Field-induced polar phase in a ZrO₂ film: parameters from the critical end point

DATA AND MODEL

The data below describe a ZrO₂ film whose polar phase is induced by a field. They were made for this exercise and rounded as measured data are. Each ± is a standard uncertainty, and the errors are independent.

End-point temperature: T* = 520 ± 5 K
End-point field: E* = 0.240 ± 0.006 V/nm
End-point polarisation: P* = 0.120 ± 0.003 C/m²
Slope dE/dT of the equilibrium first-order line at its end: s = 1.00 ± 0.04 mV/(nm K)
Temperature at which this line reaches E = 0: T₁ = 266 ± 6 K

The model is the free energy per volume

G = AP²/2 − BP⁴/4 + CP⁶/6 − EP, with A = a(T − T₀).

Here a, B and C are positive and independent of temperature. P and the internal field E are uniform and normal to the film, with E ≥ 0. The equilibrium state is the lowest minimum of G. SI units are used.

Task: infer a, T₀, B and C from the first four data, carry the errors through, and test the model with T₁.

SOLUTION

1. Locating the end point [4 marks]

Equilibrium requires ∂G/∂P = 0, so

E = AP − BP³ + CP⁵,
∂E/∂P = A − 3BP² + 5CP⁴.

As a function of P², the slope ∂E/∂P is smallest at P² = 3B/(10C), where it equals A − 9B²/(20C).

If A > 9B²/(20C), the slope is positive for every P. Each field then has one polarisation, and there is no transition. If A lies just below this value, the slope is negative in an interval of positive P. States in that interval are not minima of G, so the equilibrium polarisation jumps across it as the field rises. The first-order line therefore ends at

A* = 9B²/(20C), P*² = 3B/(10C).

Inserting both into E gives

E* = P*(B²/C)(9/20 − 3/10 + 9/100) = (6B²/(25C)) √(3B/(10C)).

2. Inverting for B and C [3 marks]

The second condition gives C = 3B/(10P*²), hence B²/C = 10BP*²/3. The field becomes E* = (4/5)BP*³. Therefore

B = 5E*/(4P*³),
C = 3E*/(8P*⁵),
A* = 3BP*²/2 = 15E*/(8P*).

Check: A*P* − BP*³ + CP*⁵ = (15/8 − 10/8 + 3/8)E* = E*.

The data give

B = 1.74 × 10¹¹ V m⁵ C⁻³,
C = 3.62 × 10¹² V m⁹ C⁻⁵,
A* = 3.75 × 10⁹ V m C⁻¹.

3. Using the slope to find a and T₀ [4 marks]

Three end-point coordinates fix B, C and the product a(T* − T₀), but they do not separate a from T₀. The slope of the line does.

On the line, two states P₁ and P₂ have equal G. Move along it by dT and dE. Changes of P₁ and P₂ do not contribute at first order, because ∂G/∂P = 0 in both states. Equality of G is kept if

(a/2)P₁² dT − P₁ dE = (a/2)P₂² dT − P₂ dE.

Dividing by P₂ − P₁ gives

dE/dT = a(P₁ + P₂)/2.

At the end point both polarisations approach P*, so s = aP*. Hence

a = s/P*,
T₀ = T* − A*/a = T* − 15E*/(8s).

P* cancels from T₀. The data give

a = 8.33 × 10⁶ V m C⁻¹ K⁻¹,
T₀ = 70.0 K.

4. Carrying the errors through [5 marks]

Write r(X) = u(X)/X for the relative standard uncertainty of a datum. To first order,

δB/B = δE*/E* − 3δP*/P*,
δC/C = δE*/E* − 5δP*/P*,
δa/a = δs/s − δP*/P*.

Independent errors add in squares:

r(B)² = r(E*)² + 9r(P*)², so r(B) = 7.9 %.
r(C)² = r(E*)² + 25r(P*)², so r(C) = 13 %.
r(a)² = r(s)² + r(P*)², so r(a) = 4.7 %.

For T₀, set D = T* − T₀ = 15E*/(8s). Then

u(T₀)² = u(T*)² + D²[r(E*)² + r(s)²].

The three contributions, before squaring, are 5.0 K from T*, 11.2 K from E* and 18.0 K from s. Together they give u(T₀) = 21.8 K. The slope contributes most, so halving its error reduces u(T₀) more than halving either of the other two.

The errors of B and C are not independent, since both contain δE* and δP*. Their correlation coefficient is

ρ = [r(E*)² + 15r(P*)²]/[r(B)r(C)] = 0.992.

The ratio B/C = 10P*²/3 shows the consequence. Its relative uncertainty is 2r(P*) = 5.0 %. Treating B and C as independent would give 15 %, which is too large. Errors of derived quantities must therefore be traced back to the data, or the correlation must be included.

5. Testing the model with T₁ [4 marks]

At E = 0, for P ≠ 0,

G/P² = A/2 − BP²/4 + CP⁴/6.

This is smallest at P² = 3B/(4C), where it equals A/2 − 3B²/(32C). The polar and nonpolar states thus have equal G at

A₁ = 3B²/(16C) = (5/12)A*.

For A > A₁ the zero-field state is nonpolar. Between T₁ and T* the polar phase consequently needs a field.

Since A is linear in T, T₁ − T₀ = (5/12)(T* − T₀), and so

T₁ = T* − (7/12)D = T* − 35E*/(32s).

The predicted value is 257.5 K. Its uncertainty follows from

u(T₁)² = u(T*)² + (7D/12)²[r(E*)² + r(s)²],

which gives 13.4 K. The datum is 266 ± 6 K. The difference is 8.5 K, or 0.58 combined standard uncertainties. The datum is compatible with the model.

The model's equilibrium first-order line is compared with the measured T₁ and end point in the plane of temperature and field, with a, T₀, B and C held at their inferred central values. The line meets the end point by construction. Towards lower temperature it becomes less steep, and it reaches E = 0 at 257.5 K, slightly below the measured T₁ of 266 K.

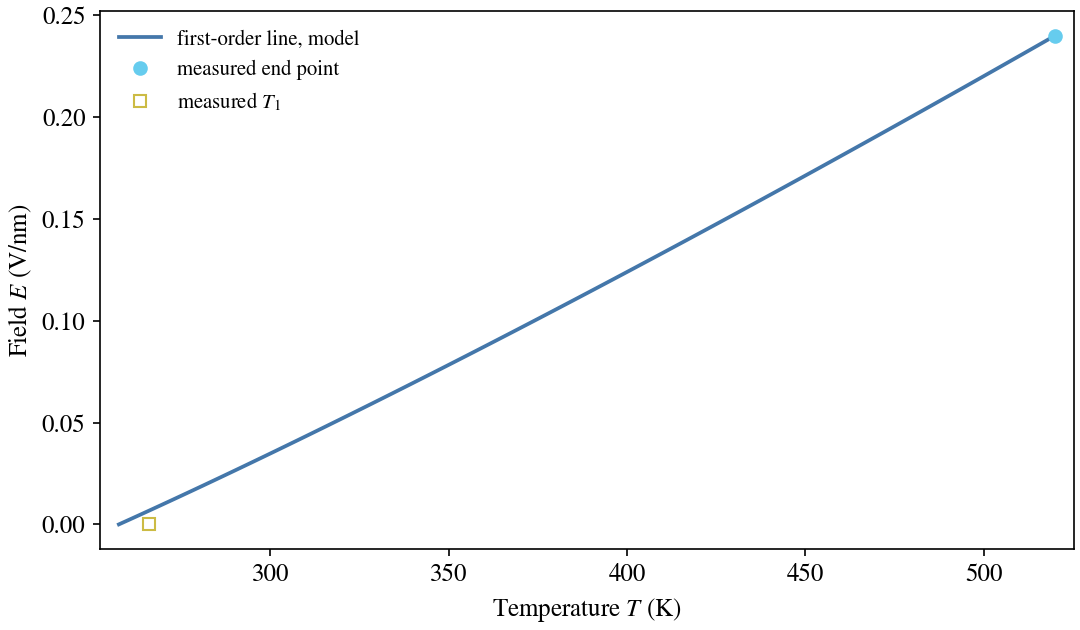

T₁ was not used in the inference, so this is a separate test. It does not test P*, because P* is absent from the prediction.

RESULT

a = 8.33 × 10⁶ V m C⁻¹ K⁻¹ (± 4.7 %)
T₀ = 70.0 ± 21.8 K
B = 1.74 × 10¹¹ V m⁵ C⁻³ (± 7.9 %)
C = 3.62 × 10¹² V m⁹ C⁻⁵ (± 13 %)

The errors of B and C carry the correlation coefficient ρ = 0.992.